Dear colleague,

Far from a molecule, the Kohn–Sham exchange potential can tend to a nonzero constant along the directions in which the highest occupied orbitals vanish. I derive this for you, within the Krieger–Li–Iafrate approximation, in eight problems, ending on the axis of a model of acetylene.

I use Hartree atomic units, with lengths in bohr ($a_0$) and energies in hartree ($E_h$). The system is finite and has closed shells, and sums run over the occupied orbitals of one spin. These orbitals $\varphi_i$ are real and orthonormal, and they obey $h\varphi_i=\varepsilon_i\varphi_i$ with $h=-\tfrac12\nabla^2+v_s$. The local potential $v_s$ has the exchange part $v_{\mathrm x}$. I take the density of one spin, $n=\sum_i\varphi_i^2$, to be positive everywhere, so the weights $w_i=\varphi_i^2/n$ are defined and add up to one.

The Fock exchange energy of one spin is $E_{\mathrm x}=-\tfrac12\sum_{ij}\int\varphi_i\varphi_jK_{ij}\,d^3r$. It assigns to each orbital a potential $u_i$:

$$K_{ij}(\mathbf r)=\int\frac{\varphi_i(\mathbf r')\varphi_j(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r',\qquad u_i=\frac{1}{2\varphi_i}\frac{\delta E_{\mathrm x}}{\delta\varphi_i}=-\frac{1}{\varphi_i}\sum_j\varphi_jK_{ij}.$$

A bar denotes an average over one orbital, and the constants we shall follow are

$$C_i=\bar v_i-\bar u_i=\int\varphi_i^2\,(v_{\mathrm x}-u_i)\,d^3r.\tag{1}$$

## Problem 1. The potential as a weighted mean

Define orbital shifts $\psi_i$, orthogonal to $\varphi_i$, by

$$(h-\varepsilon_i)\psi_i=-(v_{\mathrm x}-u_i-C_i)\varphi_i.$$

The optimised effective potential (OEP) is the $v_{\mathrm x}$ for which these shifts leave the density unchanged to first order: $\sum_i\varphi_i\psi_i=0$. Write it as a weighted mean plus a remainder.

**Solution.** The Kohn–Sham equation gives $(v_s-\varepsilon_i)\varphi_i=\tfrac12\nabla^2\varphi_i$, so

$$\varphi_i(h-\varepsilon_i)\psi_i=\nabla\cdot(\psi_i\nabla\varphi_i)-\tfrac12\nabla^2(\varphi_i\psi_i).$$

Multiply the shift equation by $\varphi_i$ and sum over $i$. The OEP condition removes the Laplacian term, and division by $n$ leaves

$$v_{\mathrm x}=\sum_iw_i(u_i+C_i)-\frac1n\sum_i\nabla\cdot(\psi_i\nabla\varphi_i).\tag{2}$$

Dropping the remainder defines the Krieger–Li–Iafrate (KLI) potential,

$$v_{\mathrm x}=v_{\mathrm S}+\sum_iw_iC_i,\qquad v_{\mathrm S}=\sum_iw_iu_i,\tag{3}$$

where $v_{\mathrm S}$ is the Slater potential. From here on I take (3), with the constants (1), as the premise.

## Problem 2. The zero of energy

Show that (1) and (3) leave an additive constant free, and fix it.

**Solution.** Adding a constant to $v_{\mathrm x}$ raises every $C_i$ by that constant, according to (1). Since the weights add up to one, (3) remains satisfied. Correspondingly, one of the conditions (1) is redundant: (3) makes $\sum_i\varphi_i^2(v_{\mathrm x}-u_i-C_i)$ vanish at every point, so their sum is an identity.

I assume that each occupied level $L$ is either one orbital or a set of orbitals carried into one another by symmetries of the system. The orbitals of a level then share one constant $C_L$. Write $n_L$ for their summed density and $w_L=n_L/n$ for their summed weight. For the highest occupied level $H$, the HOMO, I choose

$$C_H=0.\tag{4}$$

This uses up the freedom. The differences $C_L-C_H$ are unaffected by the choice.

## Problem 3. The Slater tail

For exponentially decaying orbitals, show that $v_{\mathrm S}$ has the same leading tail in every direction.

**Solution.** Put $c_i=\varphi_i/\sqrt n$, so that $\sum_ic_i^2=1$. Then

$$v_{\mathrm S}=-\sum_{ij}c_ic_jK_{ij}.$$

In the multipole expansion of $K_{ij}$, the monopole is the overlap integral $\delta_{ij}$. Hence $K_{ij}=\delta_{ij}/r+D_{ij}$, with $D_{ij}=O(r^{-2})$ uniformly in direction. The Cauchy–Schwarz inequality gives

$$\left|v_{\mathrm S}+\frac1r\right|\le\Big(\sum_{ij}D_{ij}^2\Big)^{1/2}=O(r^{-2}).$$

The bound does not contain the $c_i$, so it holds on a nodal surface as well as off it. Equation (3) becomes

$$v_{\mathrm x}=-\frac1r+\sum_Lw_LC_L+O(r^{-2}).\tag{5}$$

Any direction dependence of the limit must therefore come from the weights.

## Problem 4. The limit along a ray

Consider a ray from the origin on which each $n_L$ either vanishes identically or behaves at large $r$ as a power of $r$ times $e^{-2\kappa_Lr}$. Here $\kappa_L=\sqrt{-2\varepsilon_L}$, with energies measured from the zero set by (4). Find the asymptotic form of $v_{\mathrm x}$.

**Solution.** Let $M$ be the highest occupied level that does not vanish on the ray. Levels above it have zero weight there. A level $L$ below it has $\kappa_L>\kappa_M$, so $n_L/n_M$ is a power of $r$ times $e^{-2(\kappa_L-\kappa_M)r}$ and tends to zero. Thus $w_M\to1$ exponentially, and (5) gives

$$\boxed{v_{\mathrm x}=C_M-\frac1r+O(r^{-2}),\qquad C_M=\bar v_M-\bar u_M.}\tag{6}$$

Where the HOMO does not vanish, $M=H$, and (4) gives the tail $-1/r$. On a nodal surface or line of the HOMO that is made of such rays, $M$ is a lower level. Its constant $C_M$ survives at infinity, and no shift of the energy zero removes the difference between the two limits. If the HOMO is degenerate, the nodal set in question is the one on which **all** its orbitals vanish together.

By (2), the full OEP has the limit $C_M$ too, with its own constants, on any such ray where the remainder tends to zero.

## Problem 5. The shape of the ridge

Move a distance $s$ off a nodal plane, or off the nodal axis of an axially symmetric system, at fixed large $r$. Assume that across the region of interest

$$n_H=A(r)^2s^2,\qquad n_M=B(r)^2$$

to leading order in $s$. The positive functions $A$ and $B$ are powers of $r$ times $e^{-\kappa_Hr}$ and $e^{-\kappa_Mr}$. Any level between $H$ and $M$ is assumed to vanish as $s^2$ too, with its own decay constant. Find the profile of the potential.

**Solution.** Intermediate levels are exponentially small beside $n_H$, and lower levels are exponentially small beside $n_M$. Hence $w_M\simeq B^2/(B^2+A^2s^2)$, and (5) becomes

$$v_{\mathrm x}\simeq-\frac1r+\frac{C_M}{1+s^2/s_0^2},\qquad s_0(r)=\frac BA\propto r^{\nu}e^{-(\kappa_M-\kappa_H)r},\tag{7}$$

where $\nu$ is the difference between the powers in $B$ and $A$.

The ridge is a Lorentzian of half-width $s_0$ at half height. It is a barrier if $C_M>0$ and a well if $C_M<0$. Its height tends to a constant while its width shrinks exponentially. Two limits therefore fail to commute when $C_M\ne0$: taking $s\to0$ first and then $r\to\infty$ gives $C_M$, whereas taking $r\to\infty$ first at fixed $s>0$ gives zero.

## Problem 6. The nodal set of a model acetylene

Put the molecular axis along $z$ and the origin at the midpoint. As a model of acetylene I assume three occupied orbitals per spin, a degenerate $\pi$ pair as HOMO and a $\sigma$ orbital below it, with the one-centre forms

$$\varphi_1=\sqrt{\frac{\kappa_\pi^5}{\pi}}\;x\,e^{-\kappa_\pi r},\qquad\varphi_2=\sqrt{\frac{\kappa_\pi^5}{\pi}}\;y\,e^{-\kappa_\pi r},\qquad\varphi_\sigma=\sqrt{\frac{\kappa_\sigma^3}{\pi}}\;e^{-\kappa_\sigma r}.$$

The assumed decay constants are $\kappa_\pi$ = 0.9 and $\kappa_\sigma$ = 1.1 in units of $1/a_0$. They correspond to levels at −11.0 eV and −16.5 eV. I insert these orbitals into (3) as they stand, without iterating to self-consistency, and every number below belongs to this model. Locate the ridge and find its width.

**Solution.** The orbitals are normalised, and they are orthogonal by reflection symmetry. On the nodal plane $x=0$ of $\varphi_1$, the partner $\varphi_2$ is nonzero except at $y=0$, so this plane as a whole carries no constant. With $\theta$ the polar angle, the densities of the two levels are

$$n_\pi=\frac{\kappa_\pi^5}{\pi}\,r^2\sin^2\theta\;e^{-2\kappa_\pi r},\qquad n_\sigma=\frac{\kappa_\sigma^3}{\pi}\,e^{-2\kappa_\sigma r}.$$

The common nodal set is the molecular axis. There $M=\sigma$, and the ridge is a filament around the axis. With $s=r\sin\theta$, the $\sigma$ weight is Lorentzian at every radius:

$$w=\frac{n_\sigma}{n_\sigma+n_\pi}=\frac{1}{1+s^2/s_0^2},\qquad s_0=\sqrt{\frac{\kappa_\sigma^3}{\kappa_\pi^5}}\;e^{-(\kappa_\sigma-\kappa_\pi)r}.\tag{8}$$

The prefactor is 1.50 $a_0$. The width falls by a factor $e$ over each 5 $a_0$, or 2.65 Å.

## Problem 7. The height of the ridge

Compute $C_\sigma$ for the model, with $C_\pi=0$.

**Solution.** Define $u_\pi=(\varphi_1^2u_1+\varphi_2^2u_2)/n_\pi$. Equation (3) reads

$$v_{\mathrm x}=w\,(u_\sigma+C_\sigma)+(1-w)\,u_\pi.\tag{9}$$

Condition (1) for the $\sigma$ orbital is $\int n_\sigma(v_{\mathrm x}-u_\sigma-C_\sigma)\,d^3r=0$. Inserting (9) gives

$$C_\sigma=\frac{\int g\,(u_\pi-u_\sigma)\,d^3r}{\int g\,d^3r},\qquad g=n_\sigma(1-w)=n_\pi w.\tag{10}$$

The condition for the $\pi$ level gives the same equation, in agreement with Problem 2. The constant at infinity is thus an average of $u_\pi-u_\sigma$ over the region where the two levels overlap.

To obtain the $K_{ij}$, use the Legendre expansion of the Coulomb kernel. A density $r^pe^{-\lambda r}Y_l/\pi$, with $Y_l$ a spherical harmonic of degree $l$, produces the potential $J_{lp}(\lambda)Y_l$, where

$$J_{lp}(\lambda)=\frac{4}{2l+1}\int_0^\infty t^{p+2}e^{-\lambda t}\,\frac{r_<^l}{r_>^{l+1}}\,dt.$$

Here $r_<$ and $r_>$ are the smaller and larger of $r$ and $t$. Put $m_1=x/r$ and $m_2=y/r$. For $a,b\in\{1,2\}$, the product $m_am_b$ splits into an $l=0$ part $\tfrac13\delta_{ab}$ and an $l=2$ rest, so

$$K_{\sigma\sigma}=\kappa_\sigma^3J_{00}(2\kappa_\sigma)=\frac1r-\Big(\kappa_\sigma+\frac1r\Big)e^{-2\kappa_\sigma r},$$

$$K_{\sigma a}=\sqrt{\kappa_\sigma^3\kappa_\pi^5}\;J_{11}(\kappa_\sigma+\kappa_\pi)\,m_a,$$

$$K_{ab}=\kappa_\pi^5\Big[\tfrac13\delta_{ab}J_{02}(2\kappa_\pi)+\big(m_am_b-\tfrac13\delta_{ab}\big)J_{22}(2\kappa_\pi)\Big].$$

Summing over the pair with $m_1^2+m_2^2=\sin^2\theta$ gives

$$u_\sigma=-K_{\sigma\sigma}-\frac{X}{n_\sigma},\qquad u_\pi=-U-\frac{X}{n_\pi},$$

where, with the same arguments of the $J$ functions,

$$X=\frac{\kappa_\sigma^3\kappa_\pi^5}{\pi}\,r\,e^{-(\kappa_\sigma+\kappa_\pi)r}J_{11}\sin^2\theta,\qquad U=\kappa_\pi^5\Big[\tfrac13J_{02}+\big(\sin^2\theta-\tfrac13\big)J_{22}\Big].$$

The integrand in the numerator of (10) is then

$$g\,(u_\pi-u_\sigma)=n_\sigma(1-w)(K_{\sigma\sigma}-U)+(1-2w)X.$$

With $q=r^2/s_0^2$, the averages over directions that we need are

$$\langle w\rangle=\frac{\operatorname{arsinh}\sqrt q}{\sqrt{q(1+q)}},\qquad\langle w\sin^2\theta\rangle=\frac{1-\langle w\rangle}{q},\qquad\langle\sin^2\theta\rangle=\frac23.$$

Radial quadrature gives 0.0769 $E_h$ for the numerator of (10) and 0.410 for the denominator. Hence $C_\sigma$ = 0.188 $E_h$, or 5.11 eV. It is positive, so the filament is a barrier.

## Problem 8. Along the molecular axis

Find the model's exchange potential on the axis, compare it with the potential in the plane $z=0$, and find how far the barrier extends along a line parallel to the axis.

**Solution.** On the axis $w=1$ and $X=0$, so (9) reduces to $C_\sigma-K_{\sigma\sigma}$:

$$v_{\mathrm x}(0,0,z)=C_\sigma-\frac1{|z|}+\Big(\kappa_\sigma+\frac1{|z|}\Big)e^{-2\kappa_\sigma|z|}.\tag{11}$$

This has the form (6) with $M=\sigma$. It passes through zero at $|z|$ = 5.33 $a_0$. Equations (8), (9) and (11) give the following values.

| $r$ ($a_0$) | $v_{\mathrm x}$ on the axis (eV) | $v_{\mathrm x}$ at $z=0$ (eV) | $-1/r$ (eV) | $s_0$ ($a_0$) |
|---|---|---|---|---|
| 5 | −0.335 | −6.26 | −5.44 | 0.552 |
| 10 | 2.39 | −2.83 | −2.72 | 0.203 |
| 20 | 3.75 | −1.37 | −1.36 | 0.0275 |
| 40 | 4.43 | −0.682 | −0.680 | 5.04 × 10⁻⁴ |

Take a parallel line at a distance $s$ from the axis small enough that $s_0>s$ at $z=0$. Along it, the barrier term $wC_\sigma$ has fallen to half of $C_\sigma$ when $s_0=s$. By (8), this happens at

$$r_{1/2}=\frac{1}{\kappa_\sigma-\kappa_\pi}\ln\frac{\sqrt{\kappa_\sigma^3/\kappa_\pi^5}}{s}.$$

If you go outwards at an offset of 0.1 $a_0$, you reach this point at $r_{1/2}$ = 13.5 $a_0$, and at infinity you find the potential zero. If you stay on the axis, you remain on the crest of the narrowing barrier, and the model's exchange potential approaches 5.11 eV from below as $C_\sigma-1/|z|$.

The plot below shows the model's $v_{\mathrm x}$ against the distance $r$ from the origin on the axis, along the parallel line at $s$ = 0.1 $a_0$, and in the plane $z=0$. On the axis the potential rises towards $C_\sigma$, while in the plane it soon joins $-1/r$. Along the parallel line it first follows the axial curve, then drops to $-1/r$ around $r_{1/2}$, where the narrowing filament leaves the line outside.

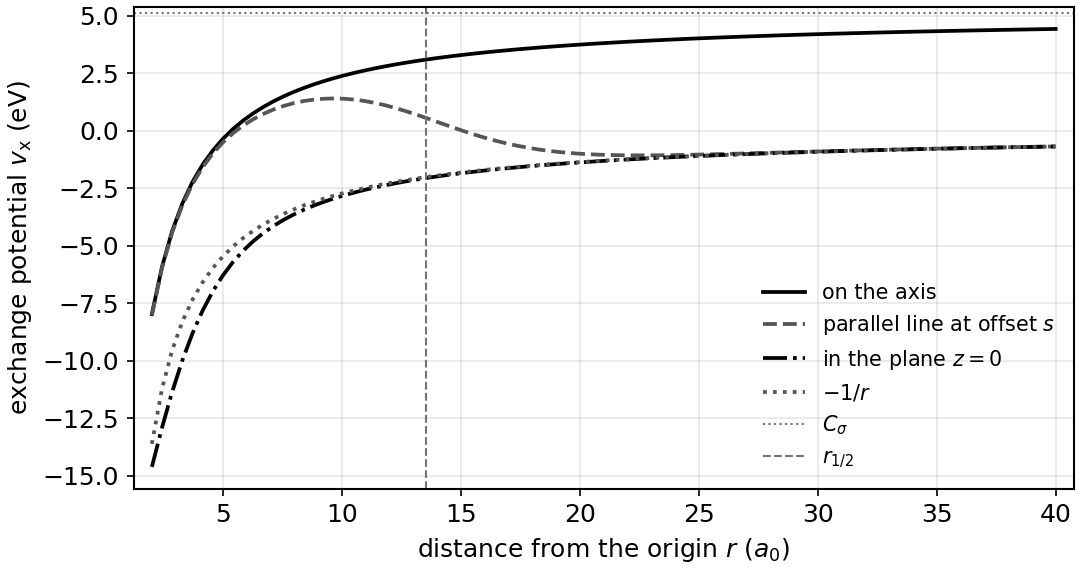

